# Phase correlations of a Peierls chain and the ordering temperature of a chain array

## Statement

A charge-density wave on a chain along $x$ has the density modulation $\cos[2k_Fx+\varphi(x)]$, with a fixed amplitude and a slowly varying phase $\varphi$. Its phase energy is

$$E_1[\varphi]=\int dx\,\frac K2\left(\frac{d\varphi}{dx}\right)^2 ,\qquad K>0 .$$

Here $K$ has the dimension energy times length, $k_B$ is the Boltzmann constant and $T$ the temperature. Identical parallel chains, each with $z$ neighbours, are coupled by the energy $-J\cos(\varphi_i-\varphi_j)$ per unit length and per neighbouring pair, with $J>0$. Under the premises listed below, four results hold.

1. **Stiffness.** For electrons with two spin directions and Fermi velocity $v_F$,
$$K=\frac{\hbar v_F}{2\pi}.$$

2. **Single chain.** The phase correlation decays exponentially at every $T>0$:
$$\left\langle e^{i[\varphi(x)-\varphi(0)]}\right\rangle=e^{-|x|/\xi},\qquad \xi=\frac{2}{k_BT}\,K=\frac{\hbar v_F}{\pi k_BT}.$$

3. **Array.** With the interchain coupling treated in mean field, the phases order below
$$k_BT_{3D}=\sqrt{2zJK},\qquad\text{equivalently}\qquad k_BT_{3D}=zJ\,\xi(T_{3D}).$$

4. **Separation of scales.** Let $T_{MF}$ be the mean-field temperature at which the amplitude of a single chain forms. Then
$$\frac{T_{3D}}{T_{MF}}=\sqrt{\frac{J}{J^*}},\qquad J^*=\frac{(k_BT_{MF})^2}{2zK},$$
so that $T_{3D}$ lies well below $T_{MF}$ when $J\ll J^*$.

## Premises

- **P1, electrons.** Near the Fermi points the energy measured from the chemical potential is $\hbar v_F(|k|-k_F)$. The density wave mixes states within a fixed window of wavevectors around the gap. The lower band is full and the upper band is empty.
- **P2, surroundings.** The chain exchanges electrons with a reservoir at fixed chemical potential. The Coulomb energy of density changes is left out, and the lattice energy depends on the amplitude of the wave but not on its phase gradient.
- **P3, phase.** The amplitude is fixed, the phase is a classical variable, and $K$ keeps its value from P1 at all temperatures considered.
- **P4, coupling.** The product of phase-factor fluctuations on two neighbouring chains is neglected. The order parameter is uniform, and its value is the one that minimises the resulting free energy.

## Proof of the stiffness

Take a uniform phase gradient, $\varphi=qx$. The wavevector of the modulation becomes $2k_F+q$, so the gap opens at $k=\pm k_g$ with

$$k_g=k_F+\frac q2 .$$

Consider a state at $k=k_g-p$, with $p>0$. The modulation mixes it with the state at $k-2k_g=-(k_g+p)$. The two unmixed energies are $\hbar v_F(q/2-p)$ and $\hbar v_F(q/2+p)$. With a mixing element $\Delta$, the two-state problem has the lower energy

$$\varepsilon_-(p)=\frac{\hbar v_Fq}{2}-\sqrt{(\hbar v_Fp)^2+\Delta^2}.$$

For the chemical potential to lie in the gap, $\hbar v_F|q|/2<\Delta$ is required. The lower band is then filled up to $\pm k_g$.

Compare this filled band with unmixed electrons that are also filled up to $\pm k_g$. The energy difference per state is

$$\varepsilon_-(p)-\hbar v_F\left(\frac q2-p\right)=\hbar v_Fp-\sqrt{(\hbar v_Fp)^2+\Delta^2},$$

which does not contain $q$. The window of $p$ is fixed by P1, so the sum of these differences does not depend on $q$ either. All dependence on $q$ therefore comes from moving the filling limit of the unmixed electrons from $k_F$ to $k_g$.

For $q>0$, states are added at two Fermi points and for two spin directions. Each wavevector interval $d\kappa$ holds $d\kappa/2\pi$ states per unit length and spin, and a state at distance $\kappa$ above $k_F$ has energy $\hbar v_F\kappa$ relative to the chemical potential. The cost per unit length is

$$4\int_0^{q/2}\frac{d\kappa}{2\pi}\,\hbar v_F\kappa=\frac{\hbar v_Fq^2}{4\pi}.$$

For $q<0$, states with negative relative energy are removed, which costs the same amount. Setting the cost equal to $Kq^2/2$ gives $K=\hbar v_F/(2\pi)$. For a slowly varying phase, $q$ is replaced by the local gradient $d\varphi/dx$, which yields $E_1$.

## Proof of the single-chain correlation

Divide the chain into steps of length $a$ and let $\varphi_n$ be the phase at $x=na$. The energy becomes

$$E_1=\sum_n\frac{K}{2a}(\varphi_{n+1}-\varphi_n)^2 .$$

It is a sum over the increments $u_n=\varphi_{n+1}-\varphi_n$. In an open chain the increments are independent variables, so the Boltzmann weight factorises into Gaussians

$$w(u)\propto\exp\left(-\frac{Ku^2}{2ak_BT}\right),\qquad \langle u\rangle=0,\qquad \langle u^2\rangle=\frac{ak_BT}{K}.$$

Between $0$ and $x$ there are $|x|/a$ increments. Their variances add:

$$\left\langle[\varphi(x)-\varphi(0)]^2\right\rangle=\frac{k_BT}{K}|x| .$$

The step length has dropped out, so the limit $a\to0$ leaves this result unchanged. For a Gaussian variable $v$ of zero mean, $\langle e^{iv}\rangle=e^{-\langle v^2\rangle/2}$. Hence

$$\left\langle e^{i[\varphi(x)-\varphi(0)]}\right\rangle=\exp\left(-\frac12\,\frac{k_BT}{K}|x|\right),$$

and $\xi=(2/k_BT)\,K$. Inserting $K=\hbar v_F/(2\pi)$ gives $\xi=\hbar v_F/(\pi k_BT)$. The correlation tends to zero at large distance for every $T>0$, so a single chain of this model has no long-range phase order at finite temperature.

One further average is needed below. The energy $E_1$ does not change when a constant is added to $\varphi$, so $\varphi(0)$ is uniformly distributed over the circle. In the identity

$$\cos\varphi(x)\cos\varphi(0)=\tfrac12\cos[\varphi(x)-\varphi(0)]+\tfrac12\cos[\varphi(x)+\varphi(0)]$$

the second term therefore averages to zero, and

$$\langle\cos\varphi(x)\cos\varphi(0)\rangle=\tfrac12e^{-|x|/\xi}.$$

## Proof of the ordering temperature

### Decoupling the chains

Choose the origin of the phase such that $m=\langle e^{i\varphi_i}\rangle$ is real and not negative. Write $e^{i\varphi_i}=m+\delta_i$. For a neighbouring pair,

$$e^{i\varphi_i}e^{-i\varphi_j}=m\,e^{i\varphi_i}+m\,e^{-i\varphi_j}-m^2+\delta_i\delta_j^* .$$

By P4 the last term is dropped. The real part is

$$\cos(\varphi_i-\varphi_j)\to m\cos\varphi_i+m\cos\varphi_j-m^2 .$$

Each chain belongs to $z$ pairs, and there are $z/2$ pairs per chain. The energy per chain is thus

$$\int dx\left[\frac K2\left(\frac{d\varphi}{dx}\right)^2-h\cos\varphi+\frac{zJm^2}{2}\right],\qquad h=zJm .$$

### Free energy of a chain in the field $h$

In the stepwise chain, averaging a function $e^{in\varphi}$ over one increment multiplies it by $\exp(-n^2a/\xi)$. This is the action of the operator $\exp[(a/\xi)\,\partial_\varphi^2]$ on functions of period $2\pi$. The field contributes the factor $\exp(ah\cos\varphi/k_BT)$ per step. By the Trotter product formula, the product over all steps of a chain of length $L$ tends, for $a\to0$, to

$$e^{-L\hat H/k_BT},\qquad \hat H=-B\,\partial_\varphi^2-h\cos\varphi,\qquad B=\frac{k_BT}{\xi}=\frac12\,\frac{(k_BT)^2}{K}.$$

For $L\to\infty$ the lowest eigenvalue $E_0(h)$ of $\hat H$ dominates. It is the free energy per unit length, measured from that of the free chain, since $E_0(0)=0$. The free energy per chain and unit length in mean field is

$$g(m)=\frac{zJm^2}{2}+E_0(zJm).$$

Because $\langle\cos\varphi\rangle=-dE_0/dh$, its derivative is

$$g'(m)=zJ\left[m-\langle\cos\varphi\rangle\right].$$

A stationary point of $g$ therefore satisfies the self-consistency condition $m=\langle\cos\varphi\rangle$.

### Small order parameter

The shift $\varphi\to\varphi+\pi$ turns $h$ into $-h$, so $E_0$ is even in $h$. The lowest eigenvalue is not degenerate, so it is smooth near $h=0$. Its second derivative follows from the fluctuation formula for the free energy and the correlation found above:

$$-\left.\frac{d^2E_0}{dh^2}\right|_0=\frac1{k_BT}\int_{-\infty}^{\infty}dx\,\tfrac12e^{-|x|/\xi}=\frac{\xi}{k_BT}=\frac1B .$$

Hence $E_0(h)=-h^2/(2B)+O(h^4)$ and

$$g(m)=\frac{zJ}{2}\left(1-\frac{zJ}{B}\right)m^2+O(m^4).$$

If $zJ>B$, a small nonzero $m$ lowers the free energy, and the state $m=0$ is not the minimum.

### No order at any larger $m$ when $zJ<B$

The expansion alone does not exclude a lower minimum at finite $m$. That possibility is removed by the bound

$$E_0(h)\ge-\frac{h^2}{2B}\qquad\text{for all }h .$$

To prove it, put $t=h/B$ with $t>0$. The lowest eigenfunction has no nodes and is unique, and $\hat H$ is unchanged by $\varphi\to-\varphi$, so this eigenfunction is even. It can be expanded in $1/\sqrt{2\pi}$ and $\cos(n\varphi)/\sqrt\pi$ with $n\ge1$. In this basis $\hat H/B+t^2/2$ is a tridiagonal matrix. Its diagonal elements are $n^2+t^2/2$ with $n=0,1,2,\dots$. The element between $n=0$ and $n=1$ is $-t/\sqrt2$, and all further neighbouring elements are $-t/2$.

Gaussian elimination from the top produces the pivots

$$d_0=\frac{t^2}{2},\qquad d_1=1+\frac{t^2}{2}-\frac{t^2/2}{d_0}=\frac{t^2}{2},\qquad d_2=4+\frac{t^2}{2}-\frac{t^2/4}{d_1}=\frac72+\frac{t^2}{2},$$

and for $n\ge3$

$$d_n=n^2+\frac{t^2}{2}-\frac{t^2/4}{d_{n-1}} .$$

If $d_{n-1}>t^2/2$, the subtracted term is smaller than $1/2$, and so $d_n>t^2/2$ as well. Since $d_2>t^2/2$, induction shows that all pivots are positive. Every finite truncation of the matrix is then positive definite. The lowest eigenvalues of the truncations converge to that of the full operator, which is therefore not negative. This proves the bound for $h>0$; evenness and $E_0(0)=0$ cover the other values.

Inserting $h=zJm$ gives

$$g(m)\ge\frac{zJ}{2}\left(1-\frac{zJ}{B}\right)m^2 .$$

For $zJ<B$ the right-hand side is positive at every $m\ne0$, while $g(0)=0$. The disordered state is then the unique minimum.

### The transition

The two cases meet at $B=zJ$. Since $B$ grows with temperature, the array is disordered above, and ordered below, the temperature given by

$$(k_BT_{3D})^2=2zJK,\qquad\text{that is}\qquad k_BT_{3D}=\sqrt{2zJK}.$$

Writing $B=k_BT/\xi$ turns the same condition into $k_BT_{3D}=zJ\,\xi(T_{3D})$. 

The free energy $g(m)$, divided by $zJ$, is plotted against the order parameter $m$, with the ratio $T/T_{3D}$ held fixed along each curve. At and above $T_{3D}$ the minimum lies at $m=0$. Below $T_{3D}$ it lies at a nonzero $m$, and it moves outward and deepens as the temperature falls.

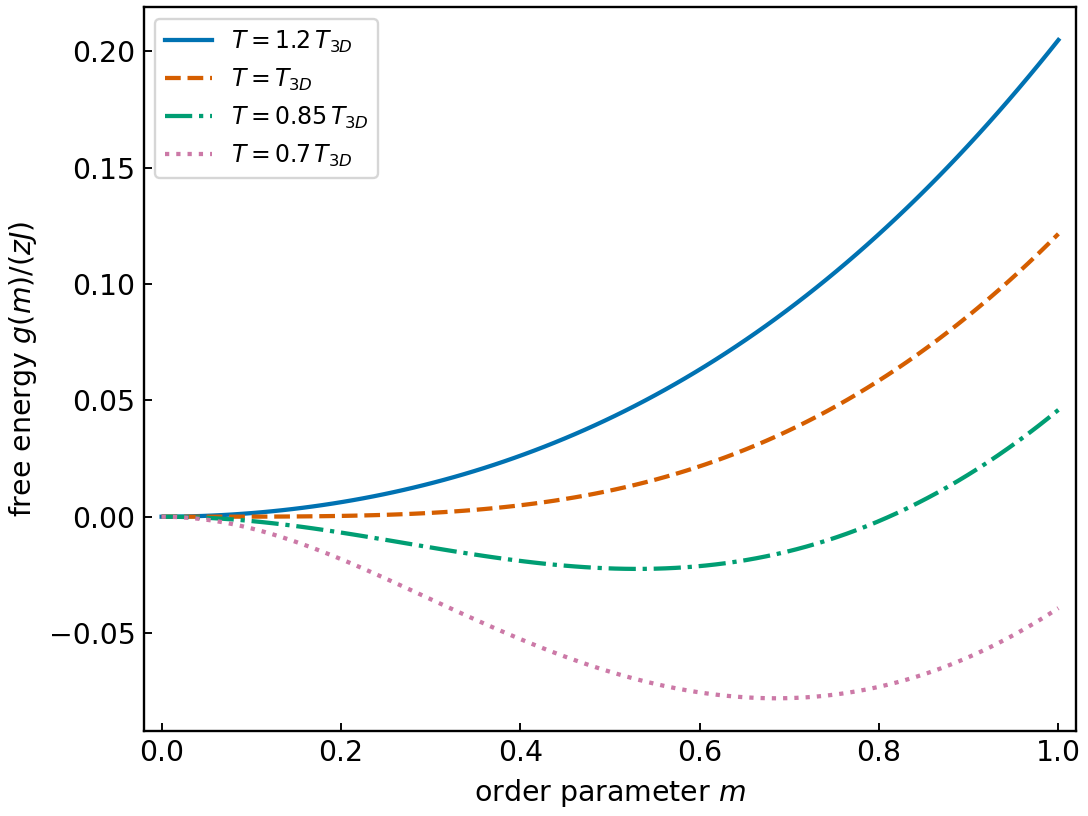

## Response above the transition

Add a weak uniform field energy $-h_x\cos\varphi$ per unit length on every chain. The total field on a chain is $h_x+zJm$, and to first order $m=(h_x+zJm)/B$. Solving for $m$ at $T>T_{3D}$,

$$m=\frac{h_x}{B-zJ}=\frac{2h_xK}{(k_BT)^2-(k_BT_{3D})^2}.$$

An uncoupled chain has $m=h_x/B$. The coupling thus enhances the response by the factor

$$S=\frac{1}{1-(T_{3D}/T)^2},$$

which diverges as $T$ approaches $T_{3D}$ from above. The length $\xi$ of the uncoupled chain remains finite there.

## Comparison with the amplitude scale

A fixed amplitude requires temperatures below $T_{MF}$. Dividing $k_BT_{3D}=\sqrt{2zJK}$ by $k_BT_{MF}$ gives

$$\frac{T_{3D}}{T_{MF}}=\frac{\sqrt{2zJK}}{k_BT_{MF}}=\sqrt{\frac{J}{J^*}},$$

with $J^*$ as defined in the statement. The condition $T_{3D}<T_{MF}$ is therefore equivalent to $J<J^*$. In the interval $T_{3D}<T<T_{MF}$ the model has an amplitude on each chain and phase correlations of finite range, but no long-range phase order.

## Numerical illustration: a model array for NbSe₃ above 144 K

The model consists of identical chains, and its ordering temperature is set to the lower end of the stated range, $T_{3D}=$ 144 K. The assumed parameters are $v_F=$ 2 × 10⁵ m/s, $z=$ 4 and $T_{MF}=$ 600 K. The results belong to this model.

The stiffness is

$$K=\frac{\hbar v_F}{2\pi},$$

which evaluates to 21.0 meV nm. The coupling that places the transition at the chosen temperature is

$$J=\frac{(k_BT_{3D})^2}{2zK},$$

or 0.919 meV/nm. At the transition, the correlation length of an uncoupled chain is 3.38 nm.

At $T=$ 160 K the array is disordered. The correlation length of an uncoupled chain is then $\xi=$ 3.04 nm, and the interchain coupling enhances the uniform phase response by the factor $S=$ 5.26.

The ratio of the two temperature scales is $T_{3D}/T_{MF}=$ 0.240, which corresponds to $J/J^*=$ 0.0576. With these parameters the phases order at less than a quarter of the temperature at which the amplitude forms.